# Positivity of the Crank-Nicolson step

The Crank-Nicolson method advances a diffusion problem using the average of the old and new rates of change. Its steps conserve the diffusing substance, yet a long one can produce a negative concentration. The reason becomes visible when the step is split at its midpoint.

Take an endless row of cells of width $h$, with constant diffusivity $D$ and time step $\Delta t$. Let $w_j$ be the fraction of the total dose in cell $j$, and write $(Lw)_j=w_{j+1}-2w_j+w_{j-1}$ for the exchange with its neighbours. With $\mu=D\Delta t/h^2$, the step from $w$ to $w'$ is

$$w'-w=\frac{\mu}{2}\,L(w'+w).$$

In terms of the average $\bar w=(w+w')/2$, this reads

$$\bar w-w=\frac{\mu}{2}L\bar w,\qquad w'=\bar w+(\bar w-w).$$

The first equation is a backward Euler step, which uses only the new rate, over $\Delta t/2$. The second adds the same change once more. The example calculates both parts for a dose that starts in a single cell.

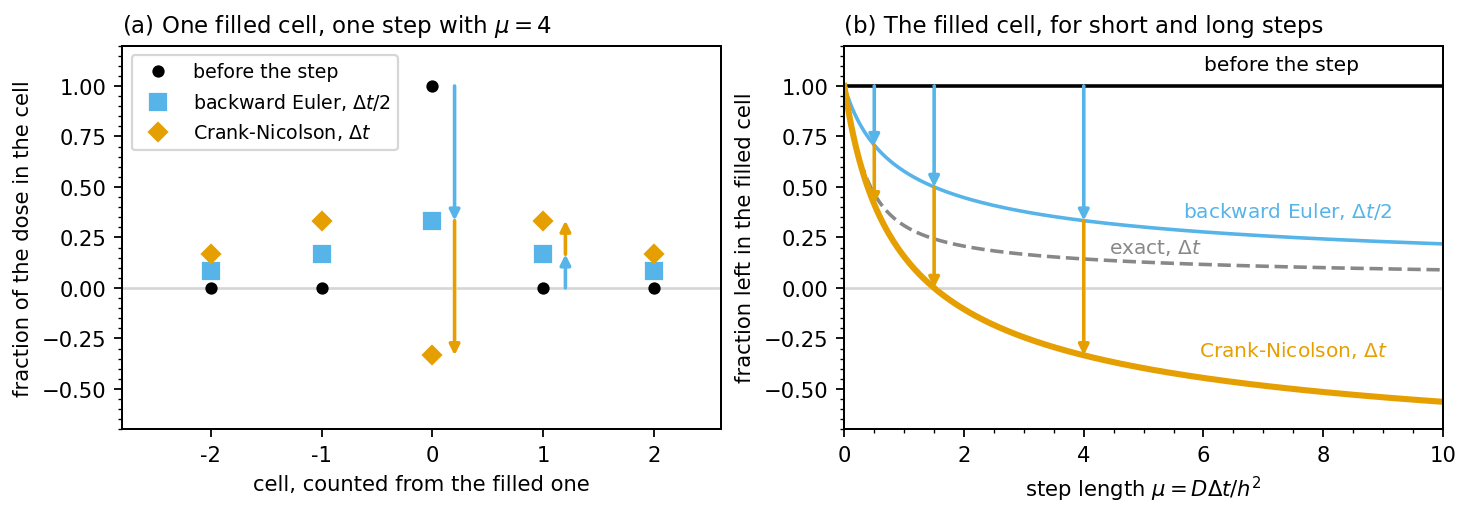

## One change, made twice

In panel (a), each blue arrow is a backward Euler half-step, and the orange arrow that continues it has the same length and direction. At cell 1 both point upwards. Every initially empty cell gains in the half-step, so repeating the change cannot make it negative.

Only the filled cell is at risk. Its blue arrow removes about 0.67 of the dose, and the orange arrow removes as much again. The cell gives up about 1.33 doses although it held only one. The surplus sits in the other cells, so the total remains correct.

This gives a simple test: **the full step keeps the filled cell non-negative only if the half-step leaves at least half of its content.**

## The longest safe step

Panel (b) applies the test to all step lengths up to $\mu=10$. Find where the blue curve has fallen to 0.50. The orange curve meets zero directly below, at the middle pair of arrows. The step length read there, $\mu_*$, is the positivity limit:

$$\Delta t\le\mu_*\frac{h^2}{D}.$$

Halving the cell width therefore cuts the guaranteed step to a quarter.

The limit holds for more than a single filled cell. Any non-negative profile is a sum of filled cells, and the method is linear, so below $\mu_*$ the result is a sum of non-negative responses. Above it, a smooth profile may still stay positive, but there is no guarantee.

Positivity is a weaker demand than accuracy. The dashed curve solves the same cell equations without time-step error. At $\mu_*$ it still leaves about a quarter of the dose in the filled cell, while Crank-Nicolson has emptied it.

## Reversed waves in a positive profile

The same doubling acts on each wave contained in the profile. For the shortest one, which alternates in sign from cell to cell, $Lw=-4w$. The half-step multiplies its amplitude by $1/(1+2\mu)$, and the full step by

$$\frac{2}{1+2\mu}-1=\frac{1-2\mu}{1+2\mu}.$$

This factor is zero at $\mu=0.5$, the position of the left pair of arrows. There the shortest wave is wiped out in one step, while the filled cell still holds a clearly positive amount. Between the left and middle pairs, the shortest wave already changes sign at every step, but the longer waves keep the sum non-negative. A profile without negative values can thus contain reversed waves.

Towards long steps, the blue curve continues to sink as the half-step spreads the dose over more cells. Its limit is zero, so the orange curve tends to $-1$: an extremely long step turns the initial spike upside down at almost full height. Stopping at the blue points avoids this, since a backward Euler step preserves positivity at any length. Two such half-steps can replace the first Crank-Nicolson step, damping the short waves before the doubling begins.